# Appendix. Moment sum rules for the tunnelling Coulomb gap

For two identical, independent, spin-polarised electron layers in the lowest Landau level, the area under the tunnelling current–voltage curve is proportional to $\nu(1-\nu)$, where $\nu$ is the filling factor. The mean voltage of the curve is fixed by the ground-state energy of one layer. Both statements follow from the zeroth and first moments of the spectra for removing and for adding one electron.

## A.1 Conventions and premises

SI units are used. The electron charge is $-e$ with $e>0$, the field perpendicular to the layers has magnitude $B$, and the surrounding medium has relative permittivity $\kappa$. The magnetic length and the Coulomb energy are

$$
\ell=\sqrt{\frac{\hbar}{eB}},\qquad E_C=\frac{e^2}{4\pi\varepsilon_0\kappa\ell}. \tag{A1}
$$

Each layer is a square of side $L$ with magnetic periodic boundary conditions, threaded by an integer number $N_\phi=L^2/2\pi\ell^2$ of flux quanta. It holds $N$ electrons, and $\nu=N/N_\phi$ lies strictly between 0 and 1. The ground-state energy of a layer with $N$ electrons is $E_N$. The energy per particle is $u(\nu)=E_N/N$, and $u(1)$ denotes that of the filled level. The thermodynamic limit is $L\to\infty$ at fixed $\nu$ and $\ell$.

The premises are the following.

1. **One polarised level.** The electrons are confined to the lowest Landau level of a parabolic band and have a single spin state. The layers have zero thickness and no disorder potential.
2. **Coulomb interaction.** Within a layer the pair interaction has the Fourier transform $v(q)=2\pi E_C\ell/q$. A uniform neutralising background removes the $q=0$ component. Terms proportional to the particle number are dropped: the cyclotron energy, the Zeeman energy and the interaction of an electron with its own periodic images. They shift the levels of both layers equally and cancel from the energy of a transfer.
3. **Uniform ground ensemble.** The temperature is zero. Each layer is in the equal-weight mixture of all its $N$-electron ground states, and $\langle\cdots\rangle$ is the average in this mixture.
4. **Equal, independent layers.** There is no Coulomb interaction between the layers, and their joint state is a product. Both are held at the same filling at every bias. A bias $V$ raises the one-electron levels of layer 1 rigidly by $eV$ relative to those of layer 2.
5. **Weak, uniform tunnelling.** Tunnelling conserves spin and in-plane position and has a constant real amplitude $t$. The current is calculated to order $t^2$ by Fermi's golden rule, in the thermodynamic limit.
6. **Stability.** In that limit the least energy needed to transfer an electron at zero bias, $\Delta=E_{N+1}+E_{N-1}-2E_N$, is not negative. If it is zero, the transfer spectrum has no delta function at zero energy.

The derivation of the removal and addition moments uses premises 1 to 3 and concerns a single layer.

## A.2 The projected Hamiltonian

Write the position of an electron as $\mathbf r=\mathbf R+\boldsymbol\eta$, the sum of the guiding centre and the cyclotron coordinate. The two commute with each other. The axes are oriented so that $[R_x,R_y]=-i\ell^2$ and $[\eta_x,\eta_y]=i\ell^2$. The lowest Landau level is the oscillator ground state of $\boldsymbol\eta$, in which each component has a Gaussian distribution of variance $\ell^2/2$. Averaging a plane wave over this state projects it onto the level:

$$
e^{i\mathbf q\cdot\mathbf r}\;\to\;e^{-q^2\ell^2/4}\,T_{\mathbf q},\qquad T_{\mathbf q}=e^{i\mathbf q\cdot\mathbf R}. \tag{A2}
$$

The allowed wave vectors are $\mathbf q=(2\pi/L)(n_x,n_y)$ with integers $n_x$ and $n_y$. Let $Z$ and $X$ be the operators $T_{\mathbf q}$ for $(n_x,n_y)=(1,0)$ and $(0,1)$. The Baker–Campbell–Hausdorff formula gives $ZX=\zeta XZ$, where $\zeta=\exp[i(2\pi\ell/L)^2]=\exp(2\pi i/N_\phi)$. Thus $X$ multiplies the eigenvalue of $Z$ by $\zeta$. With the boundary phases chosen so that $Z^{N_\phi}=X^{N_\phi}=1$, the orbitals of the level can be labelled by an integer $m$ modulo $N_\phi$ such that

$$
Z|m\rangle=\zeta^m|m\rangle,\qquad X|m\rangle=|m+1\rangle. \tag{A3}
$$

Each $T_{\mathbf q}$ equals $Z^{n_x}X^{n_y}$ up to a phase. Three properties follow.

- **(a)** $T_{\mathbf q}$ is unitary, with inverse $T_{-\mathbf q}$.
- **(b)** The trace of $T_{\mathbf q}$ vanishes unless both $n_x$ and $n_y$ are multiples of $N_\phi$. If $n_y$ is not a multiple, the matrix has no diagonal elements. If $n_y$ is a multiple and $n_x$ is not, the diagonal elements are proportional to roots of unity that sum to zero. On the remaining set of wave vectors, called $\Lambda$, $T_{\mathbf q}$ is a phase times the identity.
- **(c)** Conjugation by $X$ or by $Z$ multiplies $T_{\mathbf q}$ by a phase and $T_{-\mathbf q}$ by the inverse phase.

Let $c_m$ annihilate an electron in orbital $m$, and let $\hat N=\sum_m c_m^\dagger c_m$. Expanding the pair interaction in plane waves and applying (A2) to both electrons gives

$$
H=\frac12\sum_{ijkl}U_{ij;kl}\,c_i^\dagger c_j^\dagger c_l c_k, \tag{A4}
$$

$$
U_{ij;kl}=\frac1{L^2}\sum_{\mathbf q\ne0}v(q)\,e^{-q^2\ell^2/2}\,(T_{\mathbf q})_{ik}(T_{-\mathbf q})_{jl}. \tag{A5}
$$

Replacing $\mathbf q$ by $-\mathbf q$ in the sum shows that $U_{ij;kl}=U_{ji;lk}=U_{kl;ij}^*$.

## A.3 The filled level

The first moments will involve the direct-minus-exchange combination of (A5), summed over one orbital index. In the direct part the sum over $m$ produces $(\operatorname{tr}T_{\mathbf q})(T_{-\mathbf q})_{jl}$. By property (b) this is $N_\phi\delta_{jl}$ on $\Lambda$ and zero elsewhere. In the exchange part it produces $\sum_m(T_{-\mathbf q})_{jm}(T_{\mathbf q})_{ml}$, which is $\delta_{jl}$ by property (a). Therefore

$$
\sum_m\left(U_{mj;ml}-U_{mj;lm}\right)=\varepsilon_{\mathrm f}\,\delta_{jl}, \tag{A6}
$$

with the constant

$$
\varepsilon_{\mathrm f}=\frac{N_\phi}{L^2}\sum_{\mathbf q\in\Lambda,\;\mathbf q\ne0}v(q)\,e^{-q^2\ell^2/2}-\frac1{L^2}\sum_{\mathbf q\ne0}v(q)\,e^{-q^2\ell^2/2}. \tag{A7}
$$

The filled level is a single Slater determinant. By Wick's theorem its energy is $\frac12\sum_{mj}(U_{mj;mj}-U_{mj;jm})$, which by (A6) equals $\frac12N_\phi\varepsilon_{\mathrm f}$. It contains $N_\phi$ electrons, so at any system size

$$
\varepsilon_{\mathrm f}=2u(1). \tag{A8}
$$

The nonzero wave vectors of $\Lambda$ satisfy $q\ell\ge2\pi N_\phi\ell/L=L/\ell$, while the prefactor $N_\phi/L^2=1/2\pi\ell^2$ is independent of size. The Gaussian factor therefore sends the first sum in (A7) to zero as $L\to\infty$. The second sum becomes an integral:

$$
\varepsilon_{\mathrm f}=-\int\frac{d^2q}{(2\pi)^2}\,\frac{2\pi E_C\ell}{q}\,e^{-q^2\ell^2/2}=-E_C\ell\int_0^\infty dq\,e^{-q^2\ell^2/2}.
$$

In the thermodynamic limit, then,

$$
\varepsilon_{\mathrm f}=-\sqrt{\frac\pi2}\,E_C,\qquad u(1)=-\sqrt{\frac\pi8}\,E_C. \tag{A9}
$$

## A.4 Removal and addition spectra

Define the removal and addition spectral matrices by

$$
A^-_{mn}(\varepsilon)=\left\langle c_n^\dagger\,\delta(\varepsilon-E_N+H)\,c_m\right\rangle,\qquad
A^+_{mn}(\varepsilon)=\left\langle c_m\,\delta(\varepsilon+E_N-H)\,c_n^\dagger\right\rangle. \tag{A10}
$$

The energy $\varepsilon$ is measured from the Landau level of the non-interacting layer, without subtraction of a chemical potential. Inserting a complete set of eigenstates shows where the weight lies. The removal spectrum has lines at $\varepsilon=E_N-E_\beta$, where $\beta$ runs over the states with $N-1$ electrons. The addition spectrum has lines at $\varepsilon=E_\gamma-E_N$, where $\gamma$ runs over the states with $N+1$ electrons. For $m=n$ the weights are squared moduli of matrix elements and are not negative. Since $E_\beta\ge E_{N-1}$ and $E_\gamma\ge E_{N+1}$, the spectra are confined to

$$
\varepsilon\le\mu_-=E_N-E_{N-1}\quad\text{(removal)},\qquad
\varepsilon\ge\mu_+=E_{N+1}-E_N\quad\text{(addition)}. \tag{A11}
$$

The distance between these edges is $\mu_+-\mu_-=\Delta$.

Both matrices are proportional to the identity. To see this, let $\hat Z$ and $\hat X$ be the unitary operators that apply $Z$ and $X$ to every electron, so that

$$
\hat Zc_m\hat Z^\dagger=\zeta^{-m}c_m,\qquad \hat Xc_m\hat X^\dagger=c_{m+1}.
$$

By property (c) the two phases cancel in every term of (A5), and both operators commute with $H$. They conserve the particle number, so they also commute with the projector onto the $N$-electron ground states. The ensemble of premise 3 is proportional to this projector and is therefore invariant. Invariance under $\hat Z$ gives $A^\pm_{mn}=\zeta^{\,n-m}A^\pm_{mn}$, which forces the off-diagonal elements to vanish. Invariance under $\hat X$ makes the diagonal elements equal. Hence

$$
A^\pm_{mn}(\varepsilon)=\delta_{mn}\,A_\pm(\varepsilon). \tag{A12}
$$

This argument does not require an individual ground state to have uniform density. The operators $\hat X$ and $\hat Z$ are magnetic translations of the whole layer. If one ground state is a crystal, its translated copies are ground states too, and they enter the ensemble with equal weight.

## A.5 Zeroth and first moments

Write the moments as

$$
M_\pm^{(k)}=\int_{-\infty}^{\infty}d\varepsilon\,\varepsilon^kA_\pm(\varepsilon).
$$

By (A12), each may be evaluated for one orbital or averaged over all $N_\phi$ orbitals.

### Weights

Integrating (A10) over $\varepsilon$ removes the delta function and leaves $\langle c_m^\dagger c_m\rangle$ and $\langle c_mc_m^\dagger\rangle$. The orbital average of the first is $N/N_\phi$, and the two add up to one by the anticommutation relation. Thus

$$
M_-^{(0)}=\nu,\qquad M_+^{(0)}=1-\nu. \tag{A13}
$$

### First moments as commutators

Multiplying (A10) by $\varepsilon$ before integrating gives

$$
M_-^{(1)}=\left\langle c_m^\dagger(E_N-H)c_m\right\rangle,\qquad
M_+^{(1)}=\left\langle c_m(H-E_N)c_m^\dagger\right\rangle.
$$

Every state of the ensemble has energy $E_N$. The number $E_N$ can therefore be replaced by $H$ acting on the ket in the first expression, and by $H$ acting on the bra in the second:

$$
M_-^{(1)}=\left\langle c_m^\dagger[c_m,H]\right\rangle,\qquad
M_+^{(1)}=\left\langle[c_m,H]\,c_m^\dagger\right\rangle. \tag{A14}
$$

The anticommutation relations give

$$
[c_m,c_i^\dagger c_j^\dagger c_lc_k]=\left(\delta_{mi}c_j^\dagger-\delta_{mj}c_i^\dagger\right)c_lc_k.
$$

After insertion into (A4), the two terms are equal, because $U_{ij;kl}=U_{ji;lk}$ and $c_lc_k=-c_kc_l$. They cancel the factor $\frac12$, and

$$
[c_m,H]=\sum_{jkl}U_{mj;kl}\,c_j^\dagger c_lc_k. \tag{A15}
$$

### The removal moment

Multiply (A15) on the left by $c_m^\dagger$ and sum over $m$. The result is the sum in (A4) without its factor $\frac12$, so

$$
\frac12\sum_mc_m^\dagger[c_m,H]=H.
$$

The sum over $m$ counts each pair once for each of its two members. Taking the expectation value and dividing by $N_\phi$ gives

$$
M_-^{(1)}=\frac{2E_N}{N_\phi}=2\nu\,u(\nu). \tag{A16}
$$

### The full first moment

The sum of the two expressions in (A14) is the expectation value of the anticommutator $\{[c_m,H],c_m^\dagger\}$. It is evaluated with

$$
\{c_j^\dagger c_lc_k,\,c_m^\dagger\}=c_j^\dagger\left(\delta_{km}c_l-\delta_{lm}c_k\right).
$$

Inserting this into (A15) and renaming a summation index yields a one-body operator,

$$
\{[c_m,H],c_m^\dagger\}=\sum_{jl}\left(U_{mj;ml}-U_{mj;lm}\right)c_j^\dagger c_l.
$$

The sum over $m$ is the partial trace (A6). With (A8) it becomes the operator identity

$$
\sum_m\{[c_m,H],c_m^\dagger\}=2u(1)\,\hat N.
$$

The right-hand side depends on the state through the particle number alone. Its expectation value, divided by $N_\phi$, is the full first moment:

$$
M_-^{(1)}+M_+^{(1)}=2\nu\,u(1). \tag{A17}
$$

### The addition moment and the centroids

Subtracting (A16) from (A17) gives

$$
M_+^{(1)}=2\nu\left[u(1)-u(\nu)\right]. \tag{A18}
$$

The centroids $\bar\varepsilon_\pm=M_\pm^{(1)}/M_\pm^{(0)}$ of the two spectra are therefore

$$
\bar\varepsilon_-=2u(\nu),\qquad
\bar\varepsilon_+=\frac{2\nu\left[u(1)-u(\nu)\right]}{1-\nu}. \tag{A19}
$$

Equations (A13) and (A16) to (A19) hold at finite $N_\phi$, provided that $u(\nu)$ and $u(1)$ are taken at the same size.

## A.6 The tunnelling current

Label the layers 1 and 2. They have the same orbitals, and tunnelling that conserves the in-plane position acts as the identity on the orbital index. Premises 4 and 5 therefore give the Hamiltonian

$$
H_{\mathrm{tot}}=H_1+H_2+eV\hat N_1-t\sum_m\left(c_{m,2}^\dagger c_{m,1}+c_{m,1}^\dagger c_{m,2}\right). \tag{A20}
$$

Consider a transfer from layer 1 to layer 2. Layer 1 passes from a ground state $\alpha$ to a state $\beta$ with $N-1$ electrons, and layer 2 passes from a ground state $\alpha'$ to a state $\gamma$ with $N+1$ electrons. The bias term falls by $eV$, so energy conservation requires

$$
E_\gamma-E_N=(E_N-E_\beta)+eV.
$$

An electron removed at energy $\varepsilon$ is thus added at energy $\varepsilon+eV$. Since the states are products, the squared matrix element is

$$
t^2\sum_{mn}\langle\alpha|c_n^\dagger|\beta\rangle\langle\beta|c_m|\alpha\rangle\,\langle\alpha'|c_n|\gamma\rangle\langle\gamma|c_m^\dagger|\alpha'\rangle.
$$

The golden rule multiplies this by $2\pi/\hbar$ and by the energy-conserving delta function, which can be split as

$$
\int d\varepsilon\;\delta(\varepsilon-E_N+E_\beta)\,\delta(\varepsilon+eV+E_N-E_\gamma).
$$

Summing over $\beta$ and $\gamma$, and averaging independently over $\alpha$ and $\alpha'$, reproduces the matrices (A10). The rate of transfer is

$$
\Gamma_{1\to2}=\frac{2\pi t^2}{\hbar}\sum_{mn}\int d\varepsilon\,A^-_{mn}(\varepsilon)\,A^+_{nm}(\varepsilon+eV).
$$

By (A12) the double sum consists of $N_\phi$ equal terms. Hence $\Gamma_{1\to2}=K\,C(eV)$, where

$$
K=\frac{2\pi t^2N_\phi}{\hbar},\qquad
C(\omega)=\int d\varepsilon\,A_-(\varepsilon)\,A_+(\varepsilon+\omega). \tag{A21}
$$

The function $C(\omega)$ is the transfer spectrum. Its argument is the energy that the transfer deposits in the two layers. The layers are identical, so the reverse rate follows by changing the sign of $V$. With the current counted as positive when electrons flow from layer 1 to layer 2,

$$
I(V)=eK\left[C(eV)-C(-eV)\right]. \tag{A22}
$$

The transfer spectrum is not negative, and by (A11) it vanishes for $\omega<\Delta$. Premise 6 then places all of its weight at $\omega>0$. The reverse term in (A22) consequently vanishes at positive bias.

## A.7 Sum rules for the current

In an integral of $C(\omega)$ over all $\omega$, change variables from $(\varepsilon,\omega)$ to $(\varepsilon,\varepsilon')$ with $\varepsilon'=\varepsilon+\omega$. The Jacobian is one, and the double integral factorises. For the zeroth moment, (A13) gives

$$
\int d\omega\,C(\omega)=M_-^{(0)}M_+^{(0)}=\nu(1-\nu). \tag{A23}
$$

For the first moment the factor $\omega=\varepsilon'-\varepsilon$ produces two products. With (A13), (A16) and (A18),

$$
\begin{aligned}
\int d\omega\,\omega\,C(\omega)&=M_-^{(0)}M_+^{(1)}-M_+^{(0)}M_-^{(1)}\\
&=2\nu^2\left[u(1)-u(\nu)\right]-2\nu(1-\nu)\,u(\nu)\\
&=2\nu\left[\nu u(1)-u(\nu)\right].
\end{aligned} \tag{A24}
$$

Since all the weight lies at positive $\omega$, these are also the integrals over the positive half-axis. Substituting $\omega=eV$ in (A22) gives the two sum rules

$$
\int_0^\infty I\,dV=K\,\nu(1-\nu), \tag{A25}
$$

$$
\int_0^\infty eV\,I\,dV=2\nu K\left[\nu u(1)-u(\nu)\right]. \tag{A26}
$$

The area (A25) contains no interaction parameter. The amplitude $t$ and the size of the layers cancel from the ratio of the two rules, which defines the mean voltage $\bar V$:

$$
\boxed{\;e\bar V\equiv\frac{\int_0^\infty eV\,I\,dV}{\int_0^\infty I\,dV}=\frac{2\left[\nu u(1)-u(\nu)\right]}{1-\nu}\;} \tag{A27}
$$

By the first line of (A24), this equals the distance $\bar\varepsilon_+-\bar\varepsilon_-$ between the centroids. Equations (A25) to (A27) hold under premises 1 to 6, with $u(1)$ given by (A9). At half filling, (A27) reduces to $e\bar V=2u(1)-4u(\tfrac12)$.

## A.8 Consequences

### The mean voltage measures the correlation energy

Consider the equal-weight mixture of all $N$-electron occupation-number states. A given pair of distinct orbitals is occupied in it with probability $N(N-1)/[N_\phi(N_\phi-1)]$. The diagonal elements of $H$ are sums over occupied pairs, so the mean energy is this probability times the energy $N_\phi u(1)$ of the filled level. The energy per particle is $u(1)(N-1)/(N_\phi-1)$, which tends to $\nu u(1)$ in the thermodynamic limit. Define the correlation energy per particle relative to this uniform mixture:

$$
u_{\mathrm c}(\nu)=u(\nu)-\nu u(1).
$$

The lowest eigenvalue of $H$ cannot exceed the mean of its eigenvalues, so $u_{\mathrm c}\le0$. In terms of $u_{\mathrm c}$, equations (A19) and (A27) read

$$
\bar\varepsilon_-=2\nu u(1)+2u_{\mathrm c},\qquad
\bar\varepsilon_+=2\nu u(1)-\frac{2\nu u_{\mathrm c}}{1-\nu},\qquad
e\bar V=-\frac{2u_{\mathrm c}}{1-\nu}. \tag{A28}
$$

The exchange shift $2\nu u(1)$ is common to both centroids and cancels in the transfer. The correlation energy lowers the removal centroid and raises the addition centroid, and so displaces the current from zero bias. Solving (A27) for the energy gives $u(\nu)=\nu u(1)-\frac12(1-\nu)\,e\bar V$.

### A bound on the threshold

The current is not negative at positive bias, and it vanishes for $0<eV<\Delta$. The mean of such a distribution cannot lie below its lower edge, so

$$
\Delta\le e\bar V. \tag{A29}
$$

### Particle–hole symmetry

The antiunitary transformation that interchanges $c_m$ and $c_m^\dagger$ maps the states with $N$ electrons onto those with $N_\phi-N$ electrons. It turns (A4) into $\frac12\sum U^*_{ij;kl}\,c_ic_jc_l^\dagger c_k^\dagger$. Restoring normal order produces three kinds of term. The term without contractions is $H$ again, because $U^*_{ij;kl}=U_{kl;ij}$. The terms with one contraction contain the partial trace (A6) and add up to $-2u(1)\hat N$. The terms with two contractions give the energy $N_\phi u(1)$ of the filled level. The ground-state energies are therefore related by

$$
E_{N_\phi-N}=E_N+(1-2\nu)\,N_\phi\,u(1).
$$

Dividing by $N_\phi$ gives $(1-\nu)\,u(1-\nu)=\nu u(\nu)+(1-2\nu)\,u(1)$. Subtracting $(1-\nu)^2u(1)$ from both sides turns this into

$$
(1-\nu)\,u_{\mathrm c}(1-\nu)=\nu\,u_{\mathrm c}(\nu).
$$

By (A28), $e\bar V=-2\nu u_{\mathrm c}/[\nu(1-\nu)]$, and both numerator and denominator are unchanged under $\nu\to1-\nu$. At fixed field, the area and the mean voltage are thus the same at fillings $\nu$ and $1-\nu$.

## A.9 The Wigner crystal limit

The electron density is $n=\nu/2\pi\ell^2$, so the length $n^{-1/2}=\ell\,(2\pi/\nu)^{1/2}$ grows relative to $\ell$ as $\nu\to0$. A lattice of point charges of fixed shape has this single length, and its Coulomb energy per particle is proportional to $n^{1/2}$, that is, to $\nu^{1/2}E_C$. The model for $\nu\ll1$ takes this form as the ground-state energy:

$$
u(\nu)=-a\,\nu^{1/2}E_C, \tag{A30}
$$

with the assumed coefficient $a$ = 0.78. Under premises 3 and 4 the current is an average over the positions of the two crystals, taken independently.

Inserting (A9) and (A30) into (A19) gives the centroids

$$
\bar\varepsilon_-=-2a\,\nu^{1/2}E_C,\qquad
\bar\varepsilon_+=-\frac{2\nu\left(\sqrt{\pi/8}-a\,\nu^{1/2}\right)}{1-\nu}\,E_C. \tag{A31}
$$

Their difference is the mean transfer energy of the model,

$$
\frac{e\bar V}{E_C}=\frac{2a\,\nu^{1/2}-\sqrt{\pi/2}\;\nu}{1-\nu}
=2a\,\nu^{1/2}-\sqrt{\frac\pi2}\;\nu+O(\nu^{3/2}). \tag{A32}
$$

The leading term also follows from electrostatics. Each pair energy is shared by two electrons, so the potential energy of one electron at its lattice site is $2u$. This is the removal centroid. The pair potential of premise 2 has zero spatial average, so an electron added at a uniformly distributed position has zero mean potential energy. This agrees with (A31), in which $\bar\varepsilon_+$ has no term of order $\nu^{1/2}$. The transfer therefore costs $-2u$ at leading order.

Since $\nu^{1/2}/\ell=(2\pi n)^{1/2}$, the leading term can be written as

$$
e\bar V_0=2a\,\nu^{1/2}E_C=2a\,(2\pi n)^{1/2}\,\frac{e^2}{4\pi\varepsilon_0\kappa}. \tag{A33}
$$

It depends on the density and not on the field. At fixed density, the second term of (A32) contributes an energy proportional to $\nu E_C$ and hence to $B^{-1/2}$. That term is negative, so $\bar V$ approaches $\bar V_0$ from below as $B\to\infty$.

## A.10 Numerical illustration

Take two model semiconductor layers at $B$ = 10 T and $\nu$ = 0.1. The assumed parameters are a relative permittivity $\kappa$ = 13, a side length $L$ = 10000 nm and a tunnelling amplitude $t$ = 0.001 meV. All the values below belong to this model and to the energy (A30).

Equation (A1) gives $\ell$ = 8.11 nm and $E_C$ = 13.7 meV. Each layer has the density $n$ = 2.42 × 10¹⁰ cm$^{-2}$ and contains $N_\phi$ = 2.42 × 10⁵ orbitals. The energies are as follows.

| Quantity | Equation | In units of $E_C$ | In meV |
|---|---|---|---|
| Filled level, $u(1)$ | (A9) | −0.627 | −8.56 |
| Crystal, $u(\nu)$ | (A30) | −0.247 | −3.37 |
| Removal centroid, $\bar\varepsilon_-$ | (A31) | −0.493 | −6.74 |
| Addition centroid, $\bar\varepsilon_+$ | (A31) | −0.0844 | −1.15 |
| Mean transfer energy, $e\bar V$ | (A32) | 0.409 | 5.58 |

The removal and addition spectra carry the weights 0.1 and 0.9. By (A25), the area under the current–voltage curve at positive bias is 3.33 × 10⁻¹¹ W. The leading term (A33) gives $\bar V_0$ = 6.74 mV. The full expression (A32) gives the smaller value $\bar V$ = 5.58 mV, which by (A29) is also an upper bound on the threshold voltage $\Delta/e$ of the model.

The filling factor $\nu$ is varied in the figure, which shows the mean voltage $\bar V$ of the crystal model and its leading term $\bar V_0$ at fixed $B$ = 10 T, $\kappa$ = 13 and $a$ = 0.78. The leading term comes entirely from the removal centroid and grows as $\nu^{1/2}$. The mean voltage lies below it by $-\bar\varepsilon_+/e$, which vanishes linearly as $\nu\to0$, so the relative error of the leading term shrinks as the layers become more dilute.

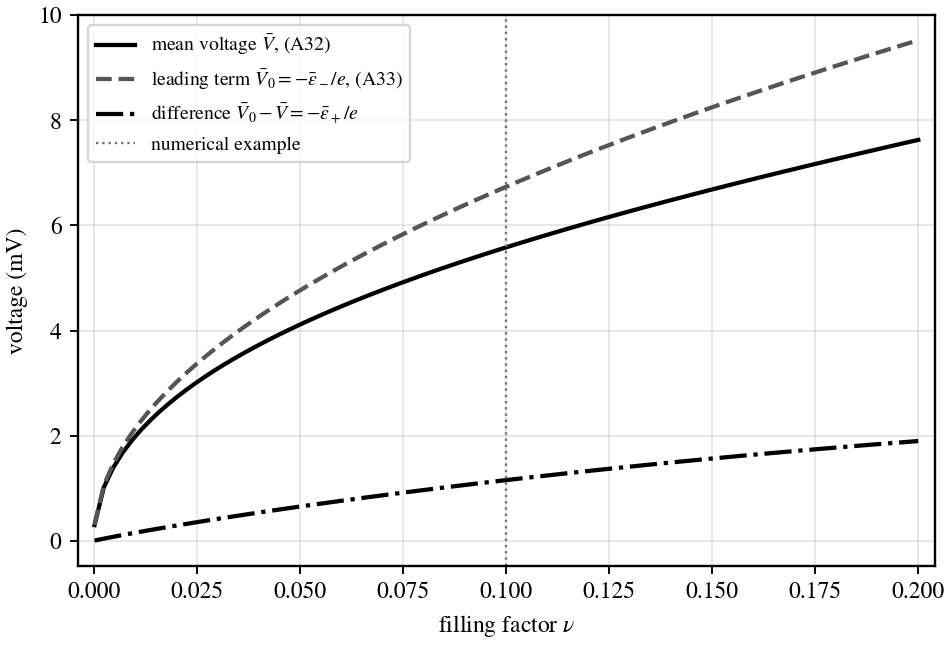

